Coupling against β-hydride elimination: how many alkyls go each way?

Student: A butyl group on Ag(110) has two ways out. Two butyls couple to octane, or one butyl loses a β-hydrogen and becomes butene. I would call the coupling fraction the coupling rate divided by the total rate. What is left to derive?

Lecturer: That ratio depends on coverage, and the coverage falls while the layer reacts. Your ratio describes one instant. We want the fraction of all the butyls initially present that end up in octane. Let us fix the reactions first:

  coupling:     2 C₄H₉(ad) → C₈H₁₈(g)
  elimination:  C₄H₉(ad) → C₄H₈(g) + H(ad)

Here (ad) means adsorbed and (g) means gas.

Student: And what are you assuming about them?

Lecturer: Five premises.

1. A is the number of butyls per surface unit cell, a pure number. It starts at A₀ > 0, and no butyl is supplied afterwards.
2. The two reactions above are the sole losses of butyl, and both are irreversible.
3. Elimination events occur at the rate k₁A per unit cell.
4. Coupling events occur at the rate k₂A² per unit cell. This is the mean-field premise: the density of reactive pairs is proportional to A².
5. The temperature is constant, and k₁ and k₂ are positive constants that do not depend on coverage.

Since A is a pure number, both rate constants have the unit s⁻¹.

Student: Premise 2 hides something. Elimination leaves a hydrogen atom on the metal. What if it meets a butyl and makes butane?

Lecturer: That would be a third loss of butyl, with a rate containing the hydrogen coverage. Premise 2 excludes it. Premise 5 also says that the hydrogen left behind does not change k₁ or k₂. The result we derive belongs to this two-channel model.

Student: Fine. Then dA/dt = −k₁A − k₂A².

Lecturer: Count the butyls. How many does one coupling event remove?

Student: Two. So the second term needs a factor of 2:

  dA/dt = −k₁A − 2k₂A²   (a)

But I could have absorbed the 2 into the rate constant.

Lecturer: You could. If k′ is defined by a butyl loss rate k′A², then k′ = 2k₂, and every 2k₂ below becomes k′. What you may not do is take k₂ from one convention and the formula from the other. We keep k₂ as the constant for events.

Student: Now define the fraction.

Lecturer: During dt, coupling removes 2k₂A² dt butyls per unit cell. Add these up over the whole reaction and divide by the initial number:

  f = (1/A₀) ∫[t = 0 → ∞] 2k₂A² dt   (b)

Student: So we have to solve for A(t) first.

Lecturer: We can avoid it. While A is positive, the right side of (a) is negative, so A decreases strictly. Each coverage is then passed once, and A can replace t as the variable of integration. From (a),

  dt = −dA / (k₁A + 2k₂A²)

Student: You also need A to reach zero at infinite time. Otherwise your lower limit is wrong.

Lecturer: Correct. While A is positive, (a) gives dA/dt ≤ −k₁A, hence A ≤ A₀ exp(−k₁t), which tends to zero. That A stays positive at every finite time will follow from the explicit solution, which we shall find as a check. The limits are therefore A₀ at the start and 0 at the end. The minus sign in dt reverses them:

  f = (1/A₀) ∫[0 → A₀] 2k₂A² / (k₁A + 2k₂A²) dA

Cancel one factor A:

  f = (1/A₀) ∫[0 → A₀] 2k₂A / (k₁ + 2k₂A) dA   (c)

The integrand is your instantaneous ratio. So your ratio was the right ingredient, and f is its average over coverage, with equal weight for each butyl that leaves.

Student: Why over coverage and not over time?

Lecturer: Because we are counting butyls. Equal steps in A contain equal numbers of departing butyls, whereas equal steps in time do not.

Student: Then let me finish the integral. I define y = 2k₂A/k₁, which is the ratio of butyl loss by coupling to butyl loss by elimination at coverage A. Its initial value is

  x = 2k₂A₀/k₁

Since dA = (A₀/x) dy, equation (c) becomes

  f = (1/x) ∫[0 → x] y/(1 + y) dy   (d)

Lecturer: Now split the integrand.

Student: y/(1 + y) = 1 − 1/(1 + y). The first part integrates to x and the second to ln(1 + x). Therefore

  f = 1 − ln(1 + x)/x   (e)

Lecturer: That is the integrated selectivity. The elimination fraction is the rest, ln(1 + x)/x, because premise 2 leaves no third fate.

Student: I am still uneasy about trading time for coverage. Can you get the same thing with the clock running?

Lecturer: Yes. Put u = 1/A. Then

  du/dt = −(1/A²) dA/dt = k₁u + 2k₂

Add the constant 2k₂/k₁ to u and call the sum v. Then dv/dt = k₁v, so v grows as exp(k₁t). Returning to A and multiplying by A₀ gives

  A₀/A = (1 + x) exp(k₁t) − x   (f)

At t = 0 the right side is 1, as it must be. It then increases and is finite at every finite time, so A stays positive and tends to zero as t → ∞. That supplies the missing step.

Student: And the fractions?

Lecturer: Take elimination, which has the simpler integral. Its fraction is

  g = (1/A₀) ∫[t = 0 → ∞] k₁A dt

Set s = exp(−k₁t), so that k₁ dt = −ds/s. Equation (f) gives A/A₀ = s/(1 + x − xs). The factor s cancels, and s runs from 1 down to 0:

  g = ∫[0 → 1] ds/(1 + x − xs)
    = [−ln(1 + x − xs)/x] from s = 0 to s = 1
    = ln(1 + x)/x

So 1 − g reproduces (e), with time kept throughout.

Student: Let me try to break it at the ends. With very few butyls, coupling should vanish.

Lecturer: For x < 1, use ln(1 + x) = x − x²/2 + x³/3 − … . Then

  f = x/2 − x²/3 + …

It vanishes as x → 0.

Student: But my initial ratio is x/(1 + x), which begins as x. You have half of that.

Lecturer: Look at (d). For small y the integrand is y to leading order, and the average of y between 0 and x is x/2. The half comes from the coverage falling to zero. It has nothing to do with the two butyls in an octane molecule, which are already counted in x.

Student: And at large x?

Lecturer: The elimination fraction ln(1 + x)/x tends to zero, since the ratio of the derivatives of numerator and denominator is 1/(1 + x). So f → 1. At any finite x, however, ln(1 + x) is positive and some butyls eliminate.

Student: Is the initial ratio at least an upper bound?

Lecturer: It is. The function y/(1 + y) = 1 − 1/(1 + y) increases with y. Its average from 0 to x is therefore smaller than its value at x:

  f < x/(1 + x) for every x > 0

The same reasoning shows that f increases with x. Extending the range of an average to larger values of an increasing function raises the average. Within the model, a larger A₀ at fixed temperature thus gives a larger coupling fraction.

Student: Why did you insist on constant temperature? Time has dropped out of (c).

Lecturer: Time has, but the ratio k₂/k₁ has not. We treated it as constant when integrating over A. Suppose both constants follow the Arrhenius law with the same prefactor ν:

  k₁ = ν exp(−E₁/k_BT),   k₂ = ν exp(−E₂/k_BT)

Then

  x = 2A₀ exp[(E₁ − E₂)/k_BT]   (g)

If E₁ and E₂ differ, a changing temperature changes the ratio during the reaction, and (e) no longer follows from (c).

Student: One more objection. Suppose I count product molecules. Is f the octane share?

Lecturer: No. For each initial butyl there are f/2 octane molecules and 1 − f butene molecules. Among these hydrocarbon products the octane share is

  p = (f/2)/(f/2 + 1 − f) = f/(2 − f)   (h)

For 0 < f < 1 the denominator exceeds 1, so p < f. A molecular yield must be converted before it is compared with (e). Solving (h) for f gives f = 2p/(1 + p).

Student: Can we also see where in the reaction the coupling is lost?

Lecturer: Split the butyls into the half that leaves first and the half that leaves last. In (d), the first half corresponds to y between x/2 and x, and the last half to y between 0 and x/2. Each average has the width x/2:

  f_first = (2/x) ∫[x/2 → x] y/(1 + y) dy
          = 1 − (2/x) ln[(2 + 2x)/(2 + x)]

  f_last  = (2/x) ∫[0 → x/2] y/(1 + y) dy
          = 1 − (2/x) ln(1 + x/2)

Their mean is f, because the two logarithms add to ln(1 + x).

Student: And the time at which the first half has gone?

Lecturer: Put A₀/A = 2 in (f). Then exp(k₁t) = (2 + x)/(1 + x), so

  t_half = (1/k₁) ln[(2 + x)/(1 + x)]   (i)

Student: Now numbers, for butyl on Ag(110).

Lecturer: We take a model butyl layer on that surface, held at 230 K, with an initial coverage of 0.25 butyl per surface unit cell. The kinetic parameters are assumed: a common prefactor ν = 10¹³ s⁻¹, an elimination barrier E₁ = 0.64 eV and a coupling barrier E₂ = 0.60 eV. The results are therefore the model's.

Student: The Arrhenius law gives

  k₁ = 0.0947 s⁻¹
  k₂ = 0.712 s⁻¹

and from (g), x = 3.76. My initial ratio is x/(1 + x) = 0.790.

Lecturer: Now the integrated value.

Student: From (e),

  f = 1 − ln(1 + x)/x = 0.585

So the fraction 0.585 of the butyls leaves in octane and 0.415 leaves as butene. The initial ratio overstates the coupling fraction by 0.205.

Lecturer: Where does the difference arise?

Student: In the first half of the departing butyls, the coupling fraction is 0.733. In the last half it is 0.437, so there elimination takes the majority. The two loss rates are equal at y = 1, which means A = A₀/x = 0.0664 butyl per unit cell. Below that coverage, elimination is faster. By (i), the first half has gone after 2.01 s.

Lecturer: And if you counted molecules?

Student: Equation (h) gives an octane share of 0.414. Most butyls end up in octane, yet most of the hydrocarbon molecules are butene. Both statements follow from the same f, because each octane molecule carries two butyls.

Lecturer: The coupling fraction f runs below your initial ratio x/(1 + x) and above the octane share p, while all three rise with x. They are plotted against x = 2k₂A₀/k₁, the only parameter they depend on. The vertical line marks our layer at x = 3.76, where f lies above one half and p below it.

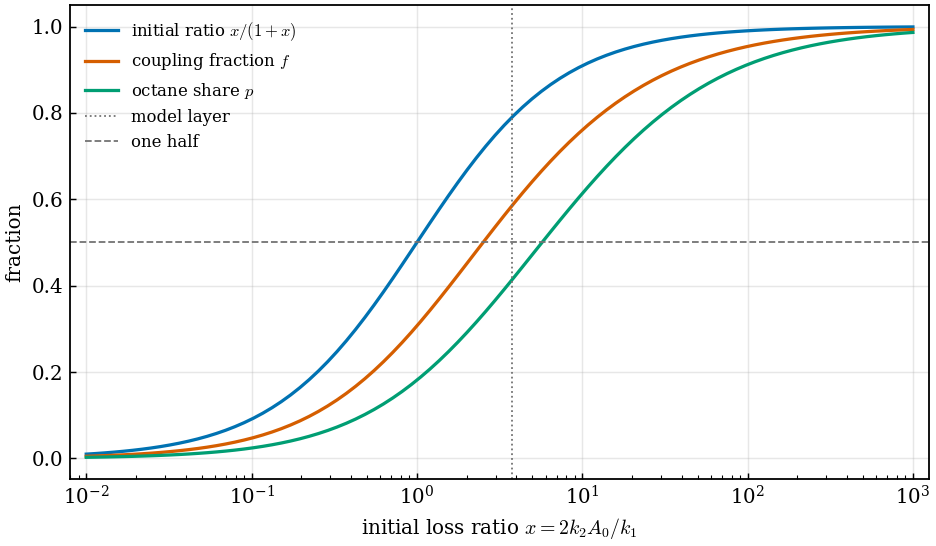

